# Does a 1/η rise prove a metal?

**The claim:** "If the calculated zero-frequency conductivity keeps growing as the broadening $\eta$ is reduced, the material is a metal."

There is a good reason behind it. In a model without scattering, a field accelerates the free carriers of a metal until $\eta$ cuts the response off, so $\sigma(0)\propto 1/\eta$. The test case is a set of model chains of independent electrons in a cosine potential, with one electron per cell (metal) or two (insulator). Curves use a two-wave approximation for transitions between bands; black points are the full calculation.

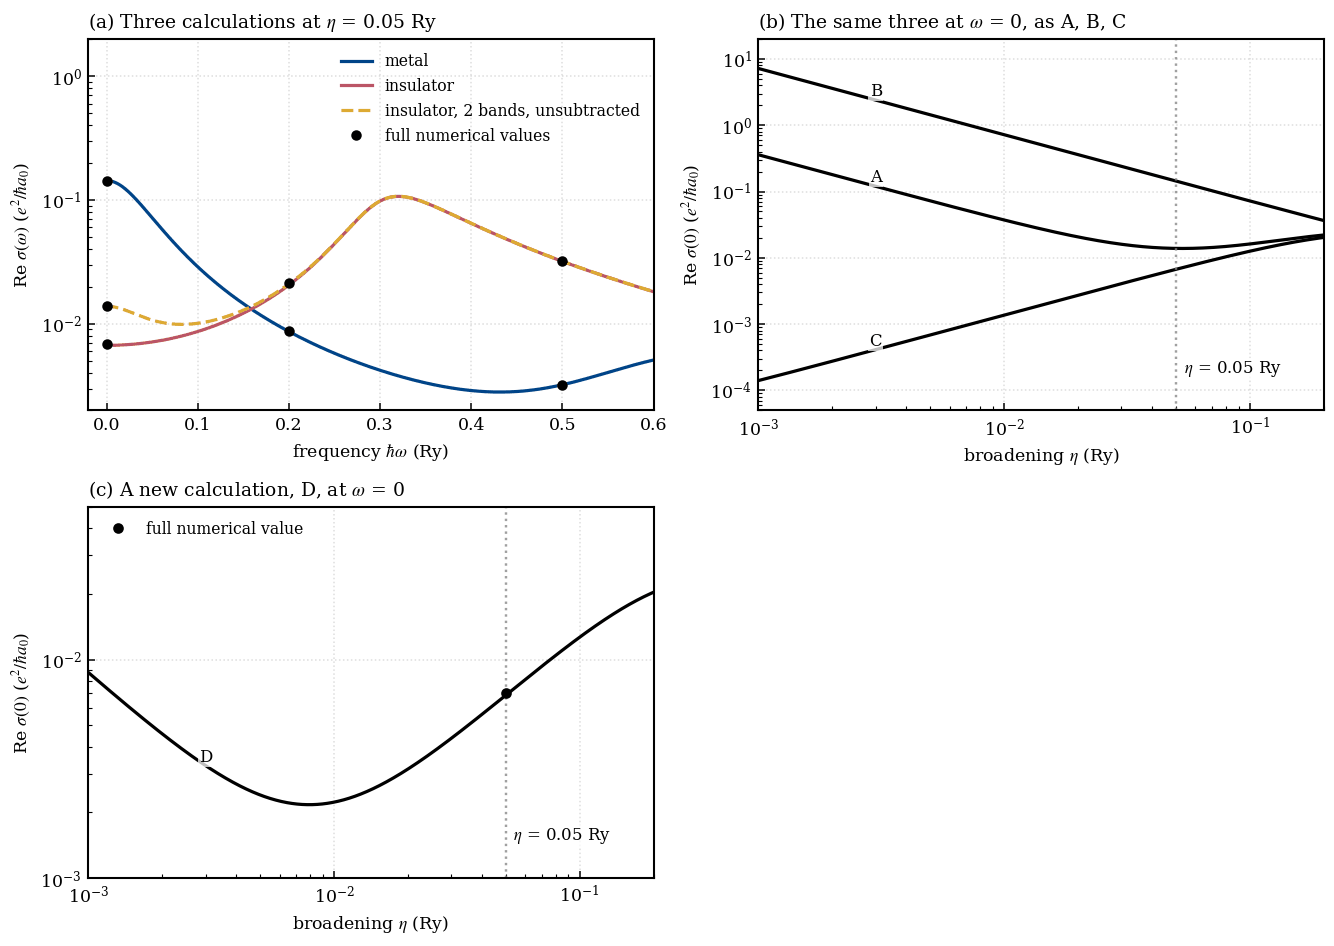

## Two curves climb to the left

In (b), two curves approach slope $-1$ towards small $\eta$. To identify them, take the three heights at $\omega=0$ in (a) and find them again on the dotted line in (b). The upper climbing curve is the metal. The lower one belongs to an insulator, and it breaks the claim.

Its rise comes from an incomplete cancellation. The conductivity contains a diamagnetic term, here 0.0185 in the figure's units times Ry, which transitions between bands should cancel in an insulator. With only two bands kept, a remainder $R$ survives and is divided by $\eta$. The solid insulator curve in (a) has this remainder subtracted.

The left edge of (b) tells us how large $R$ is. The lower climbing curve starts at nearly 0.4, so $R\approx0.4\times0.001=4\times10^{-4}$, about 2% of the diamagnetic term.

(Thermally excited carriers give the insulator a genuine $1/\eta$ term too, but one far too small to show in this range.)

## Predict the next curve

Broadened transitions also leave a tail at $\omega=0$, proportional to $\eta$ while $\eta$ is well below the gap of 0.3 Ry. Together,

$$\sigma(0)\approx\frac{R}{\eta}+c\,\eta ,$$

where $c$ is set by the insulator's transitions. The minimum lies where the two terms are equal, at $\eta_{\min}=\sqrt{R/c}$.

Now keep a third band, again without subtraction. The remainder falls from about 2% to about 0.05% of the diamagnetic term, a factor of 40, while $c$ hardly changes. The minimum should therefore move to an $\eta$ smaller by $\sqrt{40}\approx6.3$. Read the position of the minimum in (b), divide, and compare with curve D in (c).

D also shows where to test such a calculation. On the dotted line its false part is only about $9\times10^{-6}/0.05\approx2\times10^{-4}$, a few per cent of the value there. Follow D left past its minimum, and that same remainder becomes nearly the whole result.